# Photoelectric stopping voltage with the contact potential

The stopping voltage of a photocell is fixed by the photon energy and the work function of the **collector**:

$$eV_s = h\nu - W_C ,\qquad h\nu > W_E .$$

The work function $W_E$ of the emitter sets the greatest kinetic energy of the emitted electrons and the frequency at which emission begins. The derivation follows one electron from the Fermi level of the emitter to the surface of the collector.

## Conventions

- $e>0$ is the elementary charge, so an electron carries $-e$.
- $\mu_E$ and $\mu_C$ are the Fermi levels (electrochemical potentials per electron) of emitter and collector.
- $U_E$ and $U_C$ are the potential energies of an electron at rest in the vacuum just outside each surface.
- The work function is the difference between the two kinds of level:

$$W_E = U_E-\mu_E,\qquad W_C = U_C-\mu_C . \tag{1}$$

- The applied voltage $V$ is positive when the source makes the collector negative with respect to the emitter. A voltmeter compares Fermi levels, so

$$\mu_C-\mu_E = eV . \tag{2}$$

## Premises

1. Both electrodes are metallic conductors at one common temperature, taken in the limit $T\to0$. States above the Fermi level are then empty.
2. An electron absorbs one photon of energy $h\nu$ and gains energy from no other source. It may lose energy on its way to the surface.
3. Emission occurs at the emitter alone. The emitted electrons include some that leave close to the surface normal with kinetic energies arbitrarily close to the upper limit. Their energy distribution is continuous.
4. The electrodes are wide parallel plates with uniform surfaces, a distance $d$ apart. Space charge, collisions, edge effects and image forces are left out, so the potential energy varies linearly from $U_E$ to $U_C$.
5. The collector absorbs the electrons that reach it. The leads have no voltage drop.

## Step 1: the greatest kinetic energy

An electron starts with energy $E_i\le\mu_E$, by premise 1. After absorption its energy is at most $E_i+h\nu$, by premise 2. Just outside the emitter its energy is $U_E+K$, where $K$ is its kinetic energy. Hence

$$U_E+K\le E_i+h\nu\le \mu_E+h\nu .$$

Inserting $U_E=\mu_E+W_E$ from (1) gives

$$K\le K_{\max}=h\nu-W_E . \tag{3}$$

Electrons leave with positive kinetic energy if $h\nu>W_E$. The emission threshold is therefore

$$\nu_0=\frac{W_E}{h}. \tag{4}$$

## Step 2: the potential step across the vacuum

Let $\Delta=U_C-U_E$ be the rise in potential energy from emitter to collector. Equations (1) and (2) give

$$\Delta=(\mu_C+W_C)-(\mu_E+W_E)=eV+W_C-W_E . \tag{5}$$

At $V=0$ the Fermi levels coincide, but the vacuum levels differ by $W_C-W_E$. The corresponding difference in electrostatic potential, collector minus emitter, is the contact potential difference $(W_E-W_C)/e$. If $W_C>W_E$, it retards the electrons even with no applied voltage.

## Step 3: which electrons arrive

The force is normal to the plates, so the momentum parallel to them is conserved. An electron emitted at angle $\theta$ to the normal can spend the energy

$$K_n=K\cos^2\theta\le K_{\max}$$

on climbing the step.

For $\Delta>0$ the deceleration is $\Delta/(m_e d)$, with $m_e$ the electron mass, and the initial normal speed is $\sqrt{2K_n/m_e}$. Without a collector in the way, and with the same field continued, the electron would turn back at the distance

$$s=\frac{2K_n/m_e}{2\,\Delta/(m_e d)}=\frac{K_n}{\Delta}\,d .$$

It reaches the collector if $s\ge d$, which means $K_n\ge\Delta$. For $\Delta\le0$ there is no barrier, and every electron with $K_n>0$ arrives.

## Step 4: the stopping voltage

Let $h\nu>W_E$, and define $V_s$ as the smallest $V$ at which the current vanishes.

- If $\Delta<K_{\max}$, premise 3 supplies electrons with $K_n>\Delta$, and a current flows.
- If $\Delta>K_{\max}$, no electron has enough normal energy.
- At $\Delta=K_{\max}$ the range of kinetic energies that can cross has shrunk to a single point, and the continuous energy distribution gives zero current.

The stopping condition is therefore $\Delta=K_{\max}$. With (3) and (5),

$$eV_s+W_C-W_E=h\nu-W_E .$$

The emitter work function cancels:

$$\boxed{\,eV_s=h\nu-W_C\qquad(h\nu>W_E)\,} \tag{6}$$

The cancellation has a direct meaning. Raising $W_E$ by $\delta$ lowers $K_{\max}$ by $\delta$, but it also lowers the step $\Delta$ by $\delta$. The fastest electron has total energy $\mu_E+h\nu$, and it must reach the level $\mu_C+W_C$. The difference between these two energies does not contain $W_E$.

## Step 5: slope, intercept and threshold

As a function of frequency, (6) is a straight line:

$$V_s(\nu)=\frac{h}{e}\,\nu-\frac{W_C}{e},\qquad \frac{dV_s}{d\nu}=\frac he .$$

Its extrapolated intercept at $\nu=0$ is $-W_C/e$. The line begins at $\nu_0=W_E/h$, where $V_s$ tends to $(W_E-W_C)/e$.

At a fixed voltage $V$, a current requires both emission and arrival, that is, $h\nu>W_E$ and $h\nu>W_C+eV$. The threshold for the measured current is

$$\nu_{\min}(V)=\frac1h\max\left(W_E,\;W_C+eV\right). \tag{7}$$

It equals $\nu_0$ when $eV\le W_E-W_C$, which by (5) is the condition that the vacuum field does not retard the electrons. To find $W_E$ from a current threshold, apply a voltage in this range.

## A model current near the stopping point

To see how the current approaches zero, add two assumptions. The emitted flux is spread evenly over $0<K<K_{\max}$, and its angular distribution is $2\cos\theta\sin\theta\,d\theta$ for $0\le\theta\le\pi/2$.

At kinetic energy $K>\Delta>0$, the electrons with $\cos^2\theta\ge\Delta/K$ arrive. With $u=\cos\theta$ their fraction is

$$\int_{\sqrt{\Delta/K}}^{1}2u\,du=1-\frac{\Delta}{K}.$$

Set $x=\Delta/K_{\max}$ and $y=K/K_{\max}$. For $0<x\le1$, the current relative to its saturation value $I_0$ is

$$\frac{I}{I_0}=\int_x^1\left(1-\frac xy\right)dy=1-x+x\ln x . \tag{8}$$

From (3), (5) and (6), $1-x=e(V_s-V)/K_{\max}$. Expanding (8) about $x=1$ gives, to leading order,

$$\frac{I}{I_0}\simeq\frac12\left[\frac{e(V_s-V)}{K_{\max}}\right]^2 .$$

In this model the current meets zero with zero slope. Near the stopping point $\sqrt I$ is linear in $V$ to leading order, and the tangent to $\sqrt I$ at that point crosses zero at $V_s$.

## Numerical illustration: caesium on tungsten at 405 nm

The emitter is tungsten covered with caesium, with an assumed work function $W_E=$ 1.7 eV. This value belongs to the covered surface, because $U_E$ in (1) is taken outside the caesium. The collector is bare polycrystalline tungsten, with the compiled value $W_C=$ 4.55 eV (Richard Tran 2019). The results are those of this model cell.

| Quantity | Formula | Value |
|---|---|---|
| Photon energy | $h\nu=hc/\lambda$ | 3.06 eV |
| Greatest kinetic energy | $h\nu-W_E$ | 1.36 eV |
| Vacuum step at $V=0$ | $W_C-W_E$ | 2.85 eV |
| Stopping voltage | $(h\nu-W_C)/e$ | −1.49 V |
| Emission threshold | $W_E/h$ | 4.11 × 10¹⁴ Hz |
| Frequency at which $V_s=0$ | $W_C/h$ | 1.10 × 10¹⁵ Hz |

The photon energy exceeds $W_E$, so the emitter releases electrons. It is smaller than $W_C$, so $V_s$ is negative: at zero applied voltage the contact potential already stops every electron. A current begins when the source makes the collector positive by more than 1.49 V. Since $h\nu<W_C$, light reflected onto the collector releases no electrons there, in keeping with premise 3.

Equating $eV_s$ with $K_{\max}$ would have given 1.36 V, which has the wrong sign. The error is $(W_C-W_E)/e=$ 2.85 V.

Now make the collector positive by 2 V, so that $V=$ −2 V. The remaining step is $\Delta=$ 0.850 eV, which gives $x=$ 0.624. With the assumed distributions, equation (8) yields a current of 8.15 percent of saturation. Saturation is reached when the collector is positive by at least 2.85 V, where the retarding step has disappeared.

Three emitters that differ only in $W_E$ are compared through their model currents, each relative to its own saturation value, with the wavelength held at 405 nm and the collector work function at $W_C=$ 4.55 eV. A larger $W_E$ moves the onset of saturation to a less negative voltage, but all three currents vanish at the same $V_s$, where they meet zero with zero slope.

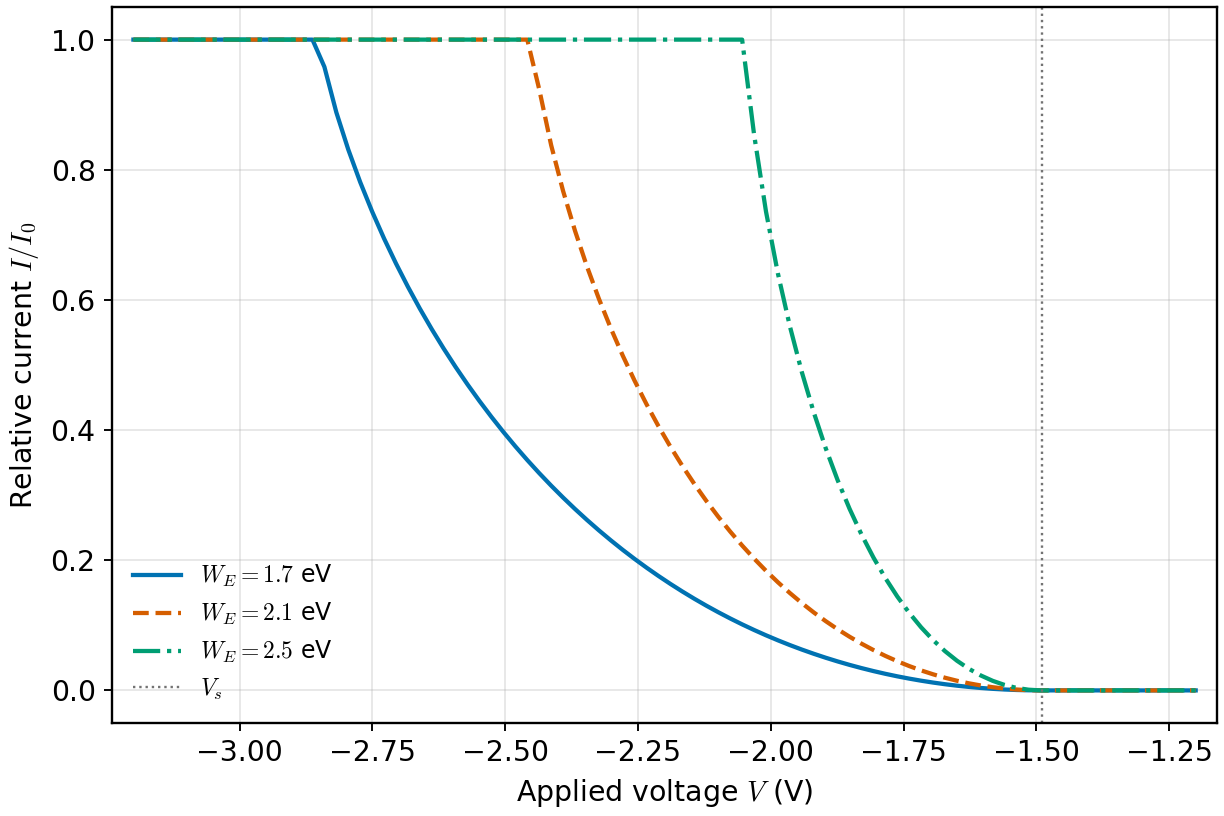

